# The level-shifted Roothaan step as a density trust-region problem

## 1. Premises

Take $2N$ electrons in closed-shell restricted Hartree–Fock theory with fixed nuclei. The orbitals are expanded in $M$ real, linearly independent basis functions, with $0<N<M$, so the overlap matrix $S$ is symmetric and positive definite. The $N$ doubly occupied orbitals are the columns of an $M\times N$ matrix $C_o$ with $C_o^TSC_o=1$. The density matrix of one spin, $D=C_oC_o^T$, then obeys

$$D=D^T,\qquad DSD=D,\qquad \mathrm{Tr}\,DS=N. \tag{1}$$

Call a matrix that obeys (1) *admissible*. In terms of $P=S^{1/2}DS^{1/2}$, these conditions say that $P$ is an orthogonal projector of rank $N$. Each admissible matrix therefore comes from $N$ orthonormal orbitals, and the admissible set is closed and bounded, hence compact.

With the core Hamiltonian $H$, the nuclear repulsion $V_{nn}$ and two-electron integrals $(ij|kl)$ in charge-cloud notation, the energy is

$$E(D)=2\,\mathrm{Tr}\,HD+\mathrm{Tr}\,DG(D)+V_{nn},\qquad G(D)_{ij}=\sum_{kl}\big[2(ij|kl)-(ik|jl)\big]D_{kl}. \tag{2}$$

The map $G$ is linear. Because $(ij|kl)=(kl|ij)$ and $(ik|jl)=(ki|lj)$, any two symmetric matrices $X$ and $Y$ satisfy

$$\mathrm{Tr}\,XG(Y)=\mathrm{Tr}\,YG(X). \tag{3}$$

The current density is an admissible matrix $D_0$, and its Fock matrix is $F_0=H+G(D_0)$. A *step* replaces $D_0$ by another admissible matrix $D=D_0+\Delta$.

## 2. The linear model and what it omits

> **Predict.** Expand $E(D_0+\Delta)$ in powers of $\Delta$. At which order does the series stop, and which matrix multiplies the first power?

The energy (2) is quadratic in $D$, so the series stops at second order. Linearity of $G$ gives

$$E(D)-E(D_0)=2\,\mathrm{Tr}\,H\Delta+\mathrm{Tr}\,\Delta G(D_0)+\mathrm{Tr}\,D_0G(\Delta)+\mathrm{Tr}\,\Delta G(\Delta).$$

The two middle terms are equal by (3), and they combine with the first to form $F_0$. The true change of the Hartree–Fock energy is thus

$$\Delta E=\Delta E_{\rm pred}+Q,\qquad \Delta E_{\rm pred}=2\,\mathrm{Tr}\,F_0\Delta,\qquad Q=\mathrm{Tr}\,\Delta G(\Delta). \tag{4}$$

The *linear model* keeps $\Delta E_{\rm pred}$ and omits $Q$, with no further remainder. Counted per spin, it keeps $\mathrm{Tr}\,F_0\Delta$ and omits $\tfrac12\mathrm{Tr}\,\Delta G(\Delta)$. Since $D_0$ is fixed, minimising the model means minimising $\mathrm{Tr}\,F_0D$. Since $Q$ is quadratic in the step, a limit on the length of the step will limit the error of the model.

## 3. The length of a step

For a symmetric matrix $X$ define

$$\|X\|_S^2=\mathrm{Tr}\,XSXS.$$

This is the sum of the squared elements of $S^{1/2}XS^{1/2}$, so it defines a norm. An invertible change of basis $T$ sends $S$ to $T^TST$, $F_0$ to $T^TF_0T$ and $D$ to $T^{-1}DT^{-T}$. By cyclic invariance of the trace, it changes neither the norm of a step nor $\mathrm{Tr}\,F_0D$.

> **Predict.** The squared distance $d^2=\|D-D_0\|_S^2$ looks quadratic in $D$. What is left of the quadratic term when $D$ is admissible?

Expand the square:

$$d^2=\mathrm{Tr}\,DSDS+\mathrm{Tr}\,D_0SD_0S-2\,\mathrm{Tr}\,DSD_0S.$$

By (1), $\mathrm{Tr}\,DSDS=\mathrm{Tr}\,DS=N$, and the same holds for $D_0$. Therefore

$$d^2=2N-2\,\mathrm{Tr}\,DSD_0S. \tag{5}$$

On the admissible set, the squared distance is a constant plus a *linear* function of $D$. Inserting $D=C_oC_o^T$ shows that the last trace is the sum of the squared overlaps between the new and the old occupied orbitals. Turning one occupied orbital through an angle $\kappa$ towards an unoccupied (virtual) one lowers that sum by $\sin^2\kappa$, which gives $d^2=2\sin^2\kappa$.

For a trust radius $h>0$, the *trust-region problem* is

$$\text{minimise }\ \mathrm{Tr}\,F_0D\ \text{ over admissible }D\text{ with }\ 2N-2\,\mathrm{Tr}\,DSD_0S\le h^2. \tag{6}$$

The feasible set is compact and contains $D_0$, so a minimiser exists.

## 4. Minimising a linear function of the density

> **Predict.** Drop the restriction on the distance. For a symmetric matrix $A$, which admissible $D$ gives the lowest value of $\mathrm{Tr}\,AD$?

Solve $AC=SCe$ with $C^TSC=1$, and order the eigenvalues as $e_1\le\dots\le e_M$. If $c_n$ is the $n$th column of $C$, the vectors $u_n=S^{1/2}c_n$ are orthonormal eigenvectors of $S^{-1/2}AS^{-1/2}$. Define the weights $w_n=u_n^TPu_n$. Because $P$ is an orthogonal projector of rank $N$,

$$0\le w_n\le1,\qquad \sum_n w_n=N,\qquad \mathrm{Tr}\,AD=\sum_n e_nw_n.$$

Subtract the sum of the $N$ lowest eigenvalues, and use $\sum_n w_n=N$ to measure each eigenvalue from $e_N$:

$$\mathrm{Tr}\,AD-\sum_{n\le N}e_n=\sum_{n\le N}(e_N-e_n)(1-w_n)+\sum_{n>N}(e_n-e_N)w_n. \tag{7}$$

No term on the right is negative. The right side vanishes precisely when every eigenvector below $e_N$ is fully occupied and every eigenvector above $e_N$ is empty. The minimisers are therefore the densities built from $N$ lowest eigenvectors, which is the *aufbau rule*.

If $e_N<e_{N+1}$, the minimiser is unique. If $e_N=e_{N+1}$, the minimisers differ in the choice of an occupied subspace of fixed dimension inside the degenerate level. Any two such subspaces can be rotated continuously into each other, so the minimisers form a connected set.

With $A=F_0$ this is the unshifted Roothaan step. That step is the global minimiser of the linear model with no limit on its length.

## 5. The multiplier is a level shift

Attach the distance constraint with a multiplier $\mu/2$, where $\mu\ge0$ has the dimension of energy:

$$L_\mu(D)=\mathrm{Tr}\,F_0D+\frac{\mu}{2}\,(d^2-h^2).$$

> **Predict.** Insert (5). Which matrix takes the place of $F_0$, and with which sign does $\mu$ enter?

The substitution gives

$$L_\mu(D)=\mathrm{Tr}\,(F_0-\mu SD_0S)D+\mu\Big(N-\frac{h^2}{2}\Big). \tag{8}$$

The last term does not depend on $D$. Section 4, with $A=F_0-\mu SD_0S$, shows that $L_\mu$ is minimised by occupying $N$ lowest solutions of

$$\boxed{(F_0-\mu SD_0S)\,C=SCe.} \tag{9}$$

Call such a density a *$\mu$-solution*.

To interpret (9), take as the basis the occupied orbitals of $D_0$ (label $o$), completed to an orthonormal set by virtual orbitals (label $v$). Then $S=1$ and

$$D_0=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad F_0-\mu SD_0S=\begin{pmatrix}F_{oo}-\mu\,1&F_{ov}\\F_{vo}&F_{vv}\end{pmatrix}.$$

The occupied block is lowered by $\mu$, and the coupling $F_{vo}$ is unchanged. Adding $\mu S$ to the matrix in (9) raises all eigenvalues by $\mu$ and keeps the eigenvectors. Raising the virtual block by $\mu$ therefore gives the same step.

> **Predict.** A $\mu$-solution minimises $L_\mu$. Under which extra conditions does it also solve (6)?

Suppose that a $\mu$-solution $D_*$, at distance $d_*$ from $D_0$, satisfies

$$\mu\ge0,\qquad d_*\le h,\qquad \mu\,(d_*^2-h^2)=0. \tag{10}$$

For any admissible $D'$ inside the trust region,

$$\mathrm{Tr}\,F_0D'\ \ge\ L_\mu(D')\ \ge\ L_\mu(D_*)\ =\ \mathrm{Tr}\,F_0D_*.$$

The first inequality holds because $\mu\ge0$ and the distance of $D'$ is at most $h$. The second holds because $D_*$ minimises $L_\mu$. The equality is the last condition in (10). Hence $D_*$ is a global minimiser of (6).

If $D'$ is another minimiser of (6), the two ends of this chain are equal. Then $L_\mu(D')=L_\mu(D_*)$, so $D'$ is a $\mu$-solution too.

## 6. Every radius has a shift

It remains to show that (10) can be met for each $h>0$.

> **Predict.** Can a larger shift produce a longer step? Compare two shifts, using nothing but the minimising property of their solutions.

Let $\mu_1<\mu_2$ have solutions with distances $d_1,d_2$ and values $f_1,f_2$ of $\mathrm{Tr}\,F_0D$. Each solution minimises its own $L_\mu$, so

$$f_1+\tfrac12\mu_1d_1^2\le f_2+\tfrac12\mu_1d_2^2,\qquad f_2+\tfrac12\mu_2d_2^2\le f_1+\tfrac12\mu_2d_1^2.$$

Adding the inequalities gives $(\mu_2-\mu_1)(d_2^2-d_1^2)\le0$. The step length cannot increase with the shift.

Next compare a $\mu$-solution with $D_0$ itself. The inequality $L_\mu(D)\le L_\mu(D_0)$ reads

$$\Delta E_{\rm pred}\le-\mu d^2. \tag{11}$$

The left side is bounded below on the compact admissible set. Thus $\mu d^2$ is bounded above, and $d\to0$ as $\mu\to\infty$.

There are now two cases. If some solution with $\mu=0$ has $d\le h$, it satisfies (10), and no shift is needed.

Otherwise, let $\mu_*$ be the infimum of the shifts that have a solution with $d\le h$. Such shifts exist because $d\to0$. By compactness, solutions whose shifts tend to $\mu_*$ have a convergent subsequence. Its limit is a $\mu_*$-solution, because $L_\mu(D)$ is continuous in both $\mu$ and $D$.

Approaching $\mu_*$ from above gives a $\mu_*$-solution with $d\le h$, so $\mu_*>0$ in this second case. Approaching from below gives one with $d\ge h$. The $\mu_*$-solutions form a connected set by Section 4, and $d$ is continuous on that set. One of them therefore has $d=h$ and satisfies (10).

**First result.** Every minimiser of (6) is an aufbau density of the level-shifted equation (9) with some $\mu\ge0$. Either $\mu=0$ and the step lies within the trust region, or $\mu>0$ and the step has length $h$. If the highest occupied shifted level is degenerate with the lowest empty one, the occupied subspace within that level must be chosen to satisfy (10).

## 7. Predicted and true energy changes

The omitted term $Q$ is a quadratic form on the finite-dimensional space of symmetric matrices. Let $\Lambda$ be the maximum of $|\mathrm{Tr}\,XG(X)|$ on the compact sphere $\|X\|_S=1$. Scaling gives

$$|Q|\le\Lambda d^2\le\Lambda h^2. \tag{12}$$

Together with (4) and (11), this yields $\Delta E\le-(\mu-\Lambda)d^2$. With a shift larger than $\Lambda$, any step that changes the density lowers the true energy.

> **Predict.** Does (12) suffice to make the ratio $\rho=\Delta E/\Delta E_{\rm pred}$ tend to 1 as $h\to0$?

It does not, because $\Delta E_{\rm pred}$ tends to zero as well, and its order in $h$ is still unknown. To find that order, use the orthonormal occupied–virtual basis of Section 5. Idempotency, $(D_0+\Delta)^2=D_0+\Delta$, gives

$$\Delta^2=\Delta-D_0\Delta-\Delta D_0,$$

whose diagonal blocks are

$$\Delta_{oo}=-(\Delta^2)_{oo},\qquad \Delta_{vv}=(\Delta^2)_{vv}.$$

Both blocks of $\Delta^2$ are positive semidefinite. Their traces are equal because $\mathrm{Tr}\,\Delta=0$, and they add up to $d^2$, so each is $d^2/2$. Splitting the model into blocks gives

$$\mathrm{Tr}\,F_0\Delta=2\,\mathrm{Tr}\,F_{vo}^T\Delta_{vo}+r,\qquad r=\mathrm{Tr}\,F_{vv}(\Delta^2)_{vv}-\mathrm{Tr}\,F_{oo}(\Delta^2)_{oo}. \tag{13}$$

Each trace in $r$ lies between $d^2/2$ times the lowest eigenvalue of $F_0$ and $d^2/2$ times the highest. If $W$ is the difference between those two eigenvalues, then $|r|\le Wd^2/2$.

Define the size of the occupied–virtual coupling by $g^2=\mathrm{Tr}\,F_{vo}^TF_{vo}$, with $g\ge0$. It vanishes precisely when the occupied space of $D_0$ is spanned by eigenvectors of its own Fock matrix, that is, when $D_0$ is self-consistent. Assume now that $g>0$ and $h\le\sqrt2$.

> **Predict.** Which block of $\Delta$ lowers the model at first order in $h$, and how should the available length be shared among its elements?

By (13) it is $\Delta_{vo}$, and by the Cauchy–Schwarz inequality it should point along $-F_{vo}$. Two bounds make this quantitative.

*Lower bound.* The step contains both $\Delta_{vo}$ and its transpose, so $2\,\mathrm{Tr}\,\Delta_{vo}^T\Delta_{vo}\le d^2\le h^2$. The Cauchy–Schwarz inequality then gives $2\,\mathrm{Tr}\,F_{vo}^T\Delta_{vo}\ge-\sqrt2\,gh$ for every feasible step.

*Upper bound.* The singular value decomposition of $F_{vo}$ pairs occupied orbitals $o_m$ with virtual orbitals $v_m$, with couplings $\sigma_m\ge0$ and $\sum_m\sigma_m^2=g^2$. Make the trial step

$$o_m\to o_m\cos\kappa_m-v_m\sin\kappa_m,\qquad \sin\kappa_m=\frac{h\,\sigma_m}{\sqrt2\,g},\qquad 0\le\kappa_m\le\frac\pi2.$$

By (5), its squared length is $2\sum_m\sin^2\kappa_m=h^2$, so it is feasible. Since $\cos\kappa_m\ge\sqrt{1-h^2/2}$, it has

$$2\,\mathrm{Tr}\,F_{vo}^T\Delta_{vo}=-2\sum_m\sigma_m\sin\kappa_m\cos\kappa_m\le-\sqrt2\,gh\sqrt{1-h^2/2}.$$

The minimiser of (6) has a model value no higher than that of this trial step. Including the bound on $r$ and the factor 2 in (4) gives

$$-2\sqrt2\,gh-Wh^2\ \le\ \Delta E_{\rm pred}\ \le\ -2\sqrt2\,gh\sqrt{1-h^2/2}+Wh^2. \tag{14}$$

Thus $\Delta E_{\rm pred}=-2\sqrt2\,gh+O(h^2)$. Finally, $\rho-1=Q/\Delta E_{\rm pred}$ by (4). For $h$ small enough that the denominator below is positive, (12) and (14) give

$$\boxed{|\rho-1|\le\frac{\Lambda h}{2\sqrt2\,g\sqrt{1-h^2/2}-Wh}\ \longrightarrow\ 0\quad\text{as }h\to0.} \tag{15}$$

**Second result.** Under the premises of Section 1, and for a density $D_0$ that is not self-consistent, the predicted change is of first order in $h$ and the omitted term is $O(h^2)$. The ratio of true to predicted change tends to 1, and every sufficiently small trust radius lowers the true energy.

If instead $g=0$, equation (13) gives $|\Delta E_{\rm pred}|\le Wh^2$, and (15) does not apply. If, in addition, all occupied levels lie below all virtual ones, Section 4 makes $D_0$ the unique minimiser. The step then vanishes and $\rho$ is undefined.

## 8. Numerical illustration: a model of stretched water

Take two O–H bonds at a right angle, each stretched to $R$ = 2.5 Å. Four electrons ($N=2$) occupy four orthonormal functions: an oxygen function $p$ directed along each bond and a function $s$ on each hydrogen. The other electrons are frozen into cores that carry one positive unit charge per function. All results below belong to this model.

Assume zero differential overlap, $(ij|kl)=\delta_{ij}\delta_{kl}\gamma_{ik}$. Equation (2) then gives

$$G(D)_{ij}=2\delta_{ij}\sum_k\gamma_{ik}D_{kk}-\gamma_{ij}D_{ij}.$$

The assumed repulsions on one atom are $U_O$ = 16 eV for any two oxygen functions, equal or different, and $U_H$ = 12 eV on a hydrogen. Between atoms assume point-charge repulsion, with $q_e$ the elementary charge. This gives $\gamma_{OH}=q_e^2/(4\pi\varepsilon_0R)$ = 5.76 eV and $\gamma_{HH}=\gamma_{OH}/\sqrt2$ = 4.07 eV.

The core Hamiltonian has diagonal elements $H_{ii}=\epsilon_i-\sum_{k\ne i}\gamma_{ik}$, with assumed values $\epsilon_p$ = −18 eV and $\epsilon_s$ = −13 eV. The two functions of a bond are coupled by $-t$, with an assumed $t$ = 0.5 eV. All other elements are zero.

Start from equal sharing in each bond, with occupied orbital $o=(p+s)/\sqrt2$ and virtual orbital $v=(p-s)/\sqrt2$. Within a bond, all four elements of $D_0$ are $1/2$. The Fock matrix then consists of two identical blocks, with

$$F_{pp}=\epsilon_p+\tfrac12U_O,\qquad F_{ss}=\epsilon_s+\tfrac12U_H,\qquad F_{ps}=-t-\tfrac12\gamma_{OH}.$$

Define $a=2t+\gamma_{OH}$ = 6.76 eV and $\eta=F_{ss}-F_{pp}$ = 3 eV. In each bond $F_{vv}-F_{oo}=a$ and $F_{vo}=-\eta/2$, so the two bonds together have $g=\eta/\sqrt2$.

> **Predict.** The new orbital of each bond is $o\cos\kappa+v\sin\kappa$. How does $\kappa$ depend on the shift?

The two shifted blocks are identical and each has two distinct levels, so the aufbau rule occupies the lower level of each. Up to a constant, the expectation value of a shifted block is $(a+\mu)\sin^2\kappa-\tfrac12\eta\sin2\kappa$. Its minimum lies at

$$\tan2\kappa=\frac{\eta}{a+\mu},\qquad 0<\kappa<\frac\pi4. \tag{16}$$

Each bond contributes $2\sin^2\kappa$ to $d^2$, so $d=2\sin\kappa$. The unshifted step has length $h_R$ = 0.415. For $h\le h_R$, put $\sin\kappa=h/2$ in (16) to obtain

$$\mu=\eta\,\frac{1-h^2/2}{h\sqrt{1-h^2/4}}-a. \tag{17}$$

Summing the linear model over two bonds and two spins gives

$$\Delta E_{\rm pred}=4a\sin^2\kappa-2\eta\sin2\kappa=ah^2-2\eta h\sqrt{1-h^2/4}. \tag{18}$$

Its leading term, $-2\eta h$, equals the $-2\sqrt2\,gh$ of Section 7.

In each bond the step has $\Delta_{pp}=-\Delta_{ss}=\tfrac12\sin2\kappa$ and $\Delta_{ps}=-\sin^2\kappa$. The Coulomb and exchange sums in $Q$ are therefore

$$2\sum_{ik}\gamma_{ik}\Delta_{ii}\Delta_{kk}=(2U_O+U_H+\gamma_{HH}-4\gamma_{OH})\sin^22\kappa,$$

$$\sum_{ij}\gamma_{ij}\Delta_{ij}^2=\tfrac12(U_O+U_H)\sin^22\kappa+4\gamma_{OH}\sin^4\kappa.$$

Their difference is

$$Q=Bh^2\Big(1-\frac{h^2}{4}\Big)-\frac{\gamma_{OH}}{4}h^4, \tag{19}$$

where $B=\tfrac32U_O+\tfrac12U_H+\gamma_{HH}-4\gamma_{OH}$ = 11.0 eV.

> **Predict.** Evaluate (18) and (19) at $h=h_R$. Does the unshifted step lower the energy? What happens to $\rho$ as the radius shrinks?

| $h$ | $\mu$ (eV) | $\Delta E_{\rm pred}$ (eV) | $Q$ (eV) | $\Delta E$ (eV) | $\rho$ |
|---|---|---|---|---|---|
| 0.415 | 0 | -1.2716 | 1.7729 | 0.5014 | -0.394 |
| 0.3 | 2.90 | -1.1712 | 0.9590 | -0.2122 | 0.181 |
| 0.2 | 8.01 | -0.9236 | 0.4346 | -0.4890 | 0.529 |
| 0.1 | 23.1 | -0.5317 | 0.1099 | -0.4217 | 0.793 |
| 0.01 | 293 | -0.0593 | 0.0011 | -0.0582 | 0.981 |

The unshifted step moves $\sin2\kappa$ = 0.406 of an electron from each hydrogen to the oxygen. The omitted term $Q$ exceeds the predicted gain, and the true energy rises by 0.501 eV.

Each of the four shifted steps lowers the true energy. Among them the largest decrease, 0.489 eV, occurs at $h$ = 0.2, with a shift of 8.01 eV. The two smaller radii give a ratio closer to 1 but a smaller decrease.

The true change $\Delta E$ has its minimum near $h$ = 0.17, as the figure shows for $R$ = 2.5 Å together with its two parts, (18) and (19). At small radii it follows $\Delta E_{\rm pred}$, which falls linearly while $Q$ grows only quadratically. The prediction keeps falling up to $h_R$, but beyond $h$ = 0.34 the omitted term outweighs it and the step raises the true energy.

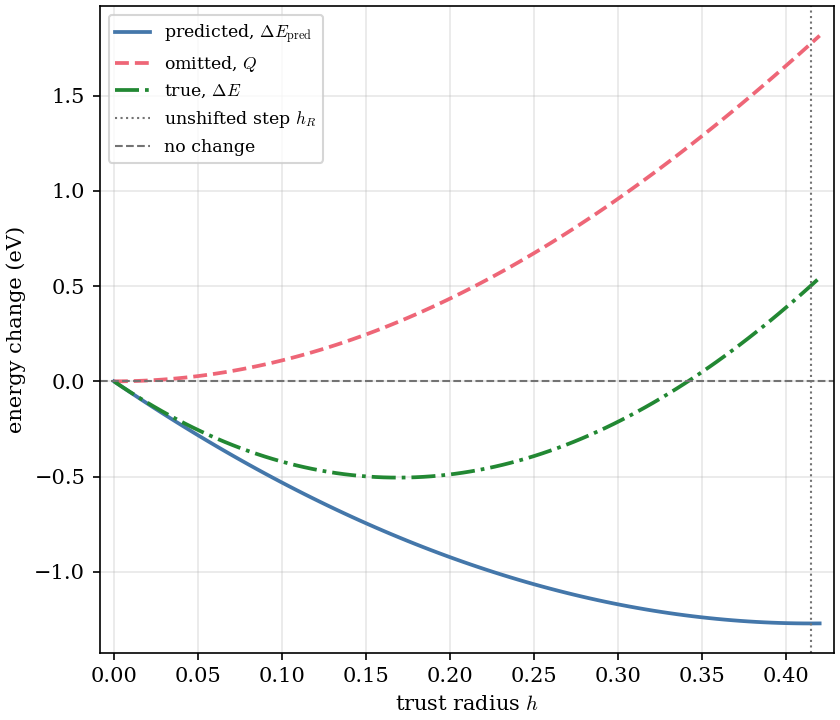

Dividing (19) by (18) gives the approach to the limit:

$$1-\rho=\frac{B}{2\eta}\,h+O(h^2).$$

The coefficient $B/(2\eta)$ is 1.84, and the last row of the table has $(1-\rho)/h$ = 1.86. In this model of stretched water, the relative difference between the true and predicted energy changes vanishes linearly with the trust radius, in agreement with (15).